# The level ratio from the nodes of one wave

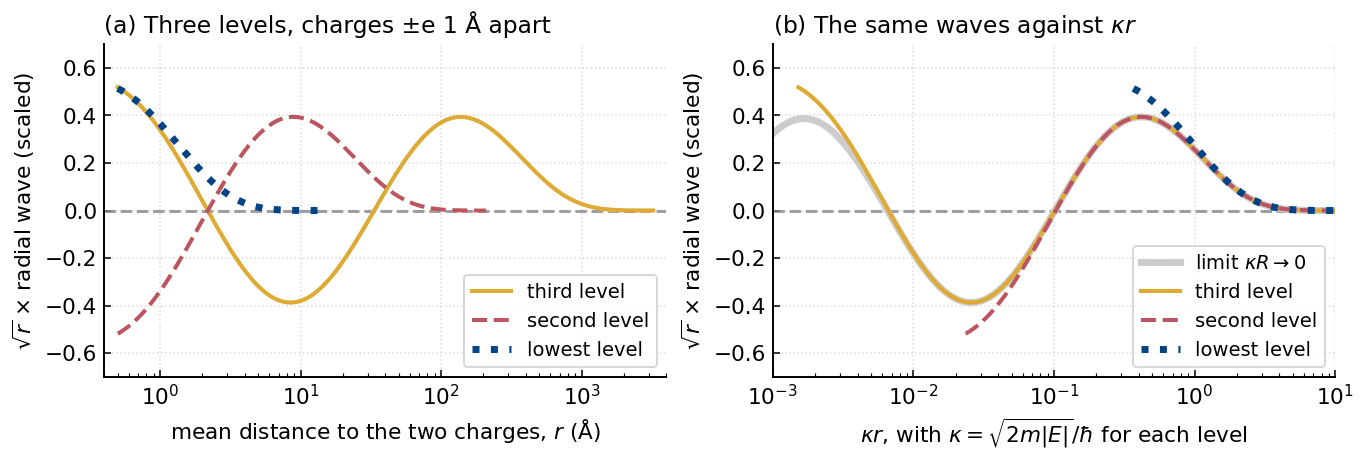

An electron moves in the field of two fixed charges, $+e$ and $-e$, held 1 Å apart. The figure shows the radial factors of its three lowest states, from a numerical solution of the Schrödinger equation. No energies are marked, but the ratio of neighbouring energies can be read from a single curve.

Well outside the charges, the dipole potential and the centrifugal energy both vary as $1/r^2$. In atomic units they combine to $\lambda/(2r^2)$, where $\lambda$ is the lowest eigenvalue of the angular problem. Here $\lambda<-\tfrac14$, and as long as the binding energy is negligible beside this term, the radial factor $X$ obeys

$$\sqrt r\,X \propto \cos(\tau\ln r+\delta),\qquad \tau=\sqrt{-\lambda-\tfrac14}.$$

On a logarithmic axis this is an ordinary cosine. Successive zeros differ by a fixed factor $q=e^{\pi/\tau}$, not by a fixed distance.

Now compare the second and third levels at the two ends of their range.

- **Near the charges**, at the left of panel (a), the dashed and the yellow curves are mirror images and cross zero at the same place. Both binding energies are too small to matter there, so the charges impose the same phase $\delta$ on both waves.
- **Far out**, the decay is governed by $\kappa r$, with $\kappa=\sqrt{2m|E|}/\hbar$. In panel (b) the outer parts of the two curves coincide.

The third level must therefore fit one more half-cycle between an unchanged inner end and an outer end of unchanged shape. It can do so only if the outer end moves outward by the factor $q$. Then $\kappa$ falls by $q$, and since $|E|\propto\kappa^2$,

$$\frac{E_2}{E_3}\approx q^2 .$$

**Estimate.** Read the two zeros of the yellow curve in panel (a) and divide the outer by the inner. The quotient is about 15, so the energies should differ by a factor of about $15^2=225$. With $E_2=-8.4$ meV, this places the third level near $-0.037$ meV. The full calculation gives $-0.035$ meV and a ratio of 240. A relative error in $q$ counts twice in the energy ratio, so a reading good to a few per cent can do no better than this.

The last maxima of the dashed and yellow curves in panel (a) offer a second route to $q$, this time by comparing two states instead of two nodes of one.

The charges are fixed in space here. A small polar molecule rotates, with level spacings of order 0.1 meV, and a state bound as weakly as the third should not be expected to survive in it.

Within the fixed-dipole model, $q$ depends on the dipole moment alone. Bringing the charges closer while increasing them to keep that moment constant shifts the whole pattern of panel (a) to the left and deepens every level, but leaves the energy ratios unchanged.